# Zone migration with interface kinetics: comments on the thickness law

A liquid zone of thickness $w$, enclosed in a crystal and exposed to a temperature gradient, dissolves the crystal at its hot face and regrows it at its cold face. With linear rate laws at both faces its speed is

$$v=v_\infty\,\frac{w}{w+\ell},\qquad \ell=D_l\left(\frac1{k_d}+\frac1{k_g}\right).\tag{1}$$

Here $D_l$ is the interdiffusion coefficient of the liquid, $k_d$ and $k_g$ are the rate coefficients of dissolution and growth, and $v_\infty$ is the diffusion-limited speed. The comments below supply the premises, the definition of $k_d$ and $k_g$ for which (1) holds, and the steps that lead to it.

### 1. What is assumed

Take a flat layer of liquid aluminium–silicon between two plane faces of a silicon crystal. The coordinate $z$ moves with the zone and points toward the hot side. The cold face lies at $z=0$ and the hot face at $z=w$. The speed $v$ is measured relative to the crystal and is positive toward the hot side. The composition variable $c(z)$ is the atomic fraction of **aluminium** in the liquid, so the silicon fraction is $1-c$.

- **P1.** The state is steady in the moving frame, and both faces advance at the same speed.
- **P2.** The solid on both sides is pure silicon; its uptake of aluminium is set to zero.
- **P3.** Solid and liquid have the same number density $n$ of atoms, and there is no convection. The liquid is then at rest relative to the crystal.
- **P4.** Diffusion in the liquid follows Fick's law with constant $D_l$, without thermodiffusion.
- **P5.** The temperature in the liquid is $T(z)=T_*+G\,(z-w/2)$. Thus $T_*$ is the mid-plane temperature and $G>0$ is the gradient in the liquid.
- **P6.** The liquidus is straight over the temperatures in the zone: $T_L(c)=T_*-m\,(c-c_*)$ with $m>0$. Thus $c_*$ is the liquidus composition at $T_*$, and a hotter liquid holds more silicon.
- **P7.** Each face moves at a speed proportional to the departure of the adjacent liquid from the liquidus composition, with a constant coefficient.

Setting $T_L(c_{\rm eq})=T(z)$ gives the composition that would be in equilibrium with the crystal at the local temperature:

$$c_{\rm eq}(z)=c_*-\frac Gm\left(z-\frac w2\right),\qquad \Delta\equiv c_{\rm eq}(0)-c_{\rm eq}(w)=\frac{Gw}{m}.\tag{2}$$

We require $0<c_{\rm eq}<1$ throughout the zone. The difference $\Delta$ is the whole driving force for migration, and it is proportional to the thickness.

### 2. Why the diffusion flux is not $nv$

In the moving frame the liquid streams past with velocity $-v$, by P3. The aluminium flux is the sum of a diffusive and a convective part,

$$J=-n\left(D_l\frac{dc}{dz}+vc\right).$$

In a steady state $J$ is independent of $z$. By P2 no aluminium crosses either face, so $J=0$ everywhere. Hence

$$D_l\frac{dc}{dz}=-vc,\qquad c(z)=c(0)\,e^{-vz/D_l}.\tag{3}$$

Integrating the first of these equations from $0$ to $w$ gives the composition drop across the liquid:

$$c(0)-c(w)=\frac{v\,\bar c\,w}{D_l},\qquad \bar c=\frac1w\int_0^w c\,dz.\tag{4}$$

No expansion of the exponential has been made; its curvature is contained in the mean fraction $\bar c$.

By (3), silicon diffuses toward the cold face with a flux of magnitude $nvc$, although $nv$ silicon atoms per unit area and time leave the crystal at the hot face and join it at the cold face. The two figures are reconciled by counting atoms. When a layer of crystal turns into liquid, the fraction $1-c$ of its sites remains occupied by silicon. Diffusion has to remove the remaining fraction $c$ and replace it with aluminium. This factor $c$ enters both $v_\infty$ and the definition of the rate coefficients.

### 3. What "linear rate law" means, with signs

The hot face dissolves when the liquid next to it is undersaturated in silicon, that is, when $c(w)>c_{\rm eq}(w)$. The cold face grows when the liquid next to it is supersaturated in silicon, that is, when $c(0)<c_{\rm eq}(0)$. Premise P7 therefore reads

$$v=K_d\,[c(w)-c_{\rm eq}(w)],\qquad v=K_g\,[c_{\rm eq}(0)-c(0)],\tag{5}$$

where the positive coefficients $K_d$ and $K_g$ have the dimension of a speed.

The same laws can be written with temperatures. By P6 the superheating of the hot face and the undercooling of the cold face are

$$\Delta T_d=T(w)-T_L\big(c(w)\big)=\frac{mv}{K_d},\qquad \Delta T_g=T_L\big(c(0)\big)-T(0)=\frac{mv}{K_g}.\tag{6}$$

So $v=\mu_d\,\Delta T_d=\mu_g\,\Delta T_g$, with kinetic coefficients $\mu_d=K_d/m$ and $\mu_g=K_g/m$.

A third form refers to the diffusion flux of comment 2, taken at the reference composition. Multiplying (5) by $nc_*$ gives

$$nvc_*=k_d\,n\,[c(w)-c_{\rm eq}(w)]=k_g\,n\,[c_{\rm eq}(0)-c(0)],$$

with

$$k_d=c_*K_d=c_*m\mu_d,\qquad k_g=c_*K_g=c_*m\mu_g.\tag{7}$$

Each $k$ is thus the diffusion flux divided by the departure of the number concentration from equilibrium. These are the coefficients of (1). Inserting $K_d$ and $K_g$ in their place would make $\ell$ too small by the factor $c_*$.

### 4. Why the three steps are "in series"

Split the driving force by adding and subtracting the two actual face compositions:

$$\Delta=[c_{\rm eq}(0)-c(0)]+[c(0)-c(w)]+[c(w)-c_{\rm eq}(w)].$$

The first and third brackets follow from (5), and the middle one from (4). All three are proportional to the same $v$, because of P1:

$$\frac{Gw}{m}=v\left(\frac1{K_g}+\frac{\bar c\,w}{D_l}+\frac1{K_d}\right).\tag{8}$$

This is the meaning of a series arrangement: the drops add while the rate is common. The diffusive term is proportional to $w$, and the two interface terms do not contain $w$.

Equation (8) also fixes the direction of motion. If the zone moved toward the cold side, the faces would exchange their coefficients and the bracket would keep its form. The bracket is positive and so is the left side, so a negative $v$ is impossible. The zone moves toward the hot side.

### 5. The step from $\bar c$ to $c_*$, and its error

Equation (8) is not yet a solution, since $\bar c$ depends on $v$. A closed equation follows by taking $c(0)$ and $c(w)$ from (2) and (5) and inserting them in (3):

$$c_*-\frac\Delta2+\frac v{K_d}=\left(c_*+\frac\Delta2-\frac v{K_g}\right)e^{-vw/D_l}.\tag{9}$$

At $v=0$ the right side exceeds the left by $\Delta$. As $v$ rises, the left side increases and stays positive, while the right side decreases until it reaches zero and is negative beyond that point. There is therefore one positive root.

An explicit form comes from a bound on $\bar c$. Since $v>0$, equations (3) and (5) order the compositions as

$$c_{\rm eq}(w)<c(w)<\bar c<c(0)<c_{\rm eq}(0).$$

The outer members are $c_*\mp\Delta/2$, so $|\bar c-c_*|<\Delta/2$. Replace $\bar c$ by $c_*$ in (8), multiply by $D_l/c_*$, and use (7):

$$\frac{D_lG}{mc_*}\,w=v\left[w+D_l\left(\frac1{k_d}+\frac1{k_g}\right)\right].$$

This is (1), with

$$v_\infty=\frac{D_l\,G}{m\,c_*}.\tag{10}$$

To find the error of the replacement, let $v_1$ be the speed from (1) and $v$ the root of (9). Both satisfy (8), one with $c_*$ and the other with $\bar c$. Dividing the two equations gives

$$\frac{v_1}{v}-1=\frac{\bar c-c_*}{c_*}\,\frac{w}{w+\ell},$$

and the bound on $\bar c$ turns this into

$$\left|\frac{v_1}{v}-1\right|<\frac\varepsilon2\,\frac{w}{w+\ell},\qquad \varepsilon=\frac{\Delta}{c_*}=\frac{v_\infty w}{D_l}.\tag{11}$$

The thickness law thus holds under P1–P7 for $\varepsilon\ll1$. This condition places no restriction on the ratio $w/\ell$.

### 6. Why thin zones are slow

From (1), $dv/dw=v_\infty\ell/(w+\ell)^2>0$. The speed rises steadily with thickness and equals $v_\infty/2$ at $w=\ell$.

For $w\gg\ell$ the driving force and the dominant diffusive term of (8) are both proportional to $w$. The thickness cancels, and $v\to v_\infty$. For $w\ll\ell$ the driving force shrinks with $w$ while the interface terms remain, so that

$$v\simeq v_\infty\frac w\ell=\frac{Gw}{1/\mu_d+1/\mu_g}.\tag{12}$$

The diffusion coefficient has dropped out. The temperature difference $Gw$ across the zone is then spent on superheating one face and undercooling the other.

For general $w$, the three terms of (8) divide $Gw$ among diffusion, dissolution and growth in the ratio

$$w:\frac{D_l}{k_d}:\frac{D_l}{k_g}.$$

The faces together take the share $\ell/(w+\ell)$. The length $\ell$ is the thickness of liquid that resists transport as much as the two faces do.

### 7. What the straight line determines

Taking the reciprocal of (1) gives

$$\frac1v=\frac1{v_\infty}+\frac{\ell}{v_\infty}\,\frac1w,\qquad \frac{\ell}{v_\infty}=\frac1G\left(\frac1{\mu_d}+\frac1{\mu_g}\right).\tag{13}$$

For zones compared at the same $T_*$ and $G$, a plot of $1/v$ against $1/w$ is straight. Its intercept contains the diffusion coefficient and no rate coefficient. Its slope contains the rate coefficients and no diffusion coefficient. The ratio of slope to intercept is $\ell$.

Extended to $1/v=0$, the line reaches $1/w=-1/\ell$. Since $\ell$ does not contain $G$, lines for different gradients at the same $T_*$ meet at that point. Equation (13) is unchanged when $k_d$ and $k_g$ are exchanged, so the plot gives the sum of their reciprocals and cannot tell which face is the slower.

There is also a converse. Drop P7, and let $\delta(v)$ be the sum of the two composition departures at the faces, an unspecified function of speed. The splitting of comment 4, with $\bar c$ replaced by $c_*$, gives

$$\delta(v)=\Delta-\frac{c_*vw}{D_l}=\frac{c_*}{D_l}\,w\,(v_\infty-v).$$

If the plot is straight with intercept $1/v_\infty$ and slope $B$, then $w(v_\infty-v)=Bv_\infty v$, and so $\delta=(c_*Bv_\infty/D_l)\,v$. Such a line implies that the summed departure is proportional to the speed over the range covered.

### 8. Which gradient, and where the latent heat goes

The gradient in (10) is that in the liquid. To relate it to the gradient $G_s$ in the adjacent solid, assume steady conduction with constant conductivities $\kappa_l$ and $\kappa_s$, and leave out the sensible heat carried by the motion. Let $L$ be the heat absorbed per unit volume of crystal dissolved, and let the same heat be released on growth.

The heat flux $q=\kappa_sG_s$ arrives at the hot face. Dissolution takes $Lv$ from it, and the liquid conducts the rest:

$$\kappa_lG=q-Lv.\tag{14}$$

Growth returns $Lv$ at the cold face, so the cold solid again carries $q$. If $q$ is the quantity held fixed, $G$ depends on the speed. Inserting (14) in $v(w+\ell)=wD_lG/(mc_*)$ and collecting the terms in $v$ gives

$$v=\frac{v_0\,w}{(1+\beta)\,w+\ell},\qquad v_0=\frac{D_l\,q}{\kappa_l\,m\,c_*},\qquad \beta=\frac{L\,D_l}{\kappa_l\,m\,c_*}.\tag{15}$$

The reciprocal is $1/v=(1+\beta)/v_0+\ell/(v_0w)$. The plot remains straight: latent heat multiplies the intercept by $1+\beta$ and leaves the slope unchanged. At given $q$ it lowers the speed by the fraction $\beta w/[(1+\beta)w+\ell]$, which is less than $\beta$.

### 9. Why a result for a layer applies to a line

A line zone is long in one direction and has a finite cross-section. Let a connected cross-section of fixed shape translate at speed $v$ along $z$. The aluminium flux $\mathbf J=-n(D_l\nabla c+vc\,\mathbf e_z)$ has zero divergence, and its normal component vanishes on the boundary. Write $c=u\,e^{-vz/D_l}$, so that $\mathbf J=-nD_l\,e^{-vz/D_l}\nabla u$. Integrating $u\,\nabla\cdot\mathbf J=0$ over the cross-section and applying the divergence theorem gives

$$\int e^{-vz/D_l}\,|\nabla u|^2\,dA=0.$$

Hence $u$ is constant, and the profile (3) holds whatever the shape. Suppose that the front and rear of the zone are flat faces normal to $z$. The derivation of (1) then applies along a straight path through the liquid, parallel to $z$, that joins them, with $Gw$ the temperature difference between its ends.

A circular cross-section of radius $a$ can be treated too, if one coefficient $K=k/c_*$ applies all round the boundary, the liquidus is that of P6 with no shift due to curvature, and latent heat is left out. Use polar coordinates $r,\theta$, with $\theta$ measured from the $z$ direction. Laplace's equation is solved by $T-T_*=Gr\cos\theta$ inside and $T-T_*=(G_sr+A/r)\cos\theta$ outside, where $G_s$ is now the distant gradient. Continuity of temperature gives $A=a^2(G-G_s)$. Continuity of heat flux gives $\kappa_lG=\kappa_s(G_s-A/a^2)$. The interior gradient is therefore uniform and equal to

$$G=\frac{2\kappa_s}{\kappa_s+\kappa_l}\,G_s.$$

The outward speed of the boundary is $v\cos\theta$, so both laws (5) are contained in $v\cos\theta=K(c-c_{\rm eq})$. To first order in $va/D_l$, with $c_0$ the composition at the centre, this reads

$$\frac{v\cos\theta}{K}=(c_0-c_*)+\left(\frac Gm-\frac{c_0v}{D_l}\right)a\cos\theta.$$

The constant terms require $c_0=c_*$. The terms in $\cos\theta$ then give

$$v=v_\infty\frac{a}{a+D_l/k}=v_\infty\frac{2a}{2a+2D_l/k}.$$

This is (1) with $k_d=k_g=k$ and with the diameter as the thickness.

### 10. The condition hidden in "steady"

As the zone advances it meets hotter crystal. Let its mid-plane temperature rise at the rate $G_sv$, so that $c_*$ falls at the rate $G_sv/m$. By P2 the aluminium content of a flat zone, $n\bar cw$ per unit area, is conserved. With $\bar c$ replaced by $c_*$, the zone must therefore thicken according to

$$\frac1v\frac{dw}{dt}=\frac{G_s\,w}{m\,c_*}=\varepsilon\,\frac{G_s}{G}.\tag{16}$$

The rate $dw/dt$ is the difference between the speeds of the two faces, so P1 requires $\varepsilon G_s/G\ll1$. During one diffusion time $w^2/D_l$ the relative change of $c_*$ is $(vw/D_l)\,\varepsilon G_s/G$, which is less than $\varepsilon^2G_s/G$. Under these conditions (1) gives the instantaneous speed, with $w$ and $c_*$ taken at their current values.

### 11. Numerical illustration: an aluminium-rich line in (111) silicon

Consider a model line zone shaped as a flat ribbon, with its broad faces parallel to (111) and the gradient along [111]. It is taken to be wide enough for the plane heat balance (14) to be adopted. The orientation enters through the two rate coefficients. All material parameters below are assumed round values, so the results describe this model and are not measured properties of aluminium–silicon.

Assume $D_l$ = 10⁻⁴ cm²/s, an aluminium fraction $c_*$ = 0.6, and a liquidus slope $m$ = 1000 K per unit atomic fraction. Assume also $K_d$ = 1 mm/s and $K_g$ = 2 mm/s. The gradient in the liquid is set to $G$ = 50 K/cm.

Equation (7) gives $k_d$ = 0.600 mm/s and $k_g$ = 1.20 mm/s. Dissolution contributes $D_l/k_d$ = 16.7 µm to the kinetic length and growth contributes $D_l/k_g$ = 8.33 µm, so that $\ell$ = 25 µm. Equation (10) gives $v_\infty$ = 83.3 nm/s. Equations (1) and (6) then yield the following values.

| $w$ (µm) | $1/w$ (1/mm) | $v$ (nm/s) | $1/v$ (s/µm) | $\Delta T_d$ (mK) | $\Delta T_g$ (mK) |
|---|---|---|---|---|---|
| 5 | 200 | 13.9 | 72 | 13.9 | 6.94 |
| 10 | 100 | 23.8 | 42 | 23.8 | 11.9 |
| 25 | 40 | 41.7 | 24 | 41.7 | 20.8 |
| 50 | 20 | 55.6 | 18 | 55.6 | 27.8 |
| 100 | 10 | 66.7 | 15 | 66.7 | 33.3 |

The second and fourth columns lie on the line (13), with intercept 12 s/µm and slope 300 s.

The small parameters are largest for the thickest zone, which has $\varepsilon$ = 8.3 × 10⁻⁴. For it, (11) bounds the relative error of (1) by 3.3 × 10⁻⁴, and the numerical root of (9) gives an actual error of 2.2 × 10⁻⁵. With assumed conductivities $\kappa_l$ = 50 W/(m K) and $\kappa_s$ = 25 W/(m K) and an assumed latent heat $L$ = 4000 J/cm³, equation (14) requires $G_s$ = 100 K/cm. The two face speeds then differ by the fraction 0.0017, from (16), and the latent-heat parameter of (15) is $\beta$ = 0.0013.

In this model the faces take 20 % of the temperature difference across the 100 µm zone and 83.3 % of that across the 5 µm zone. In the same gradient the thicker line therefore moves 4.80 times as fast as the thinner one.

The speed $v$ from (1) is plotted against the thickness $w$ on logarithmic axes, for $G$ = 50 K/cm and the material parameters assumed above. Thin zones approach the interface limit (12), which is proportional to $w$, and thick zones level off toward the diffusion limit $v_\infty$ = 83.3 nm/s. The two limits cross at $w=\ell$ = 25 µm, where the speed is half of either.

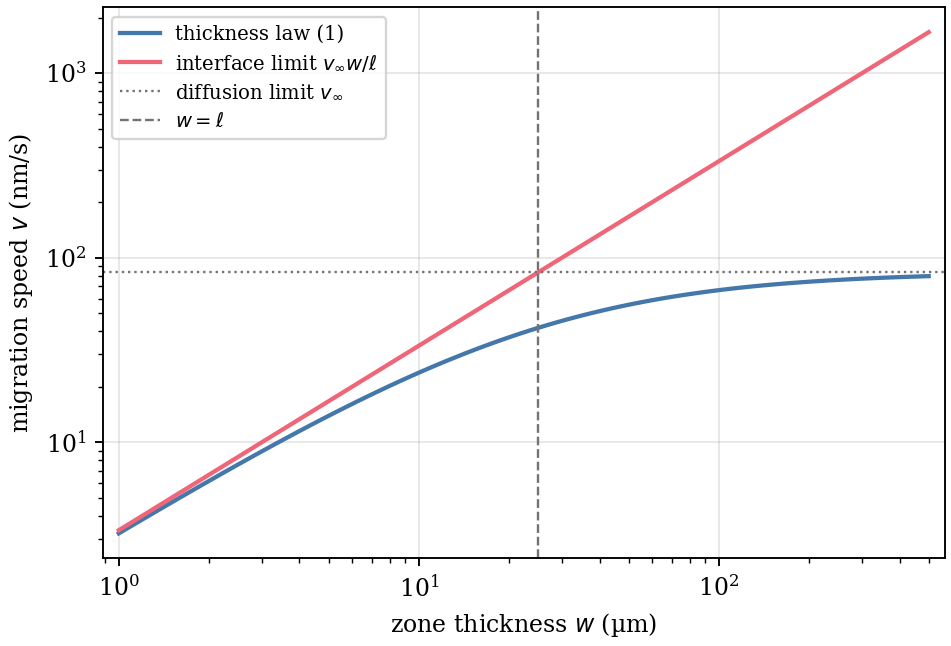

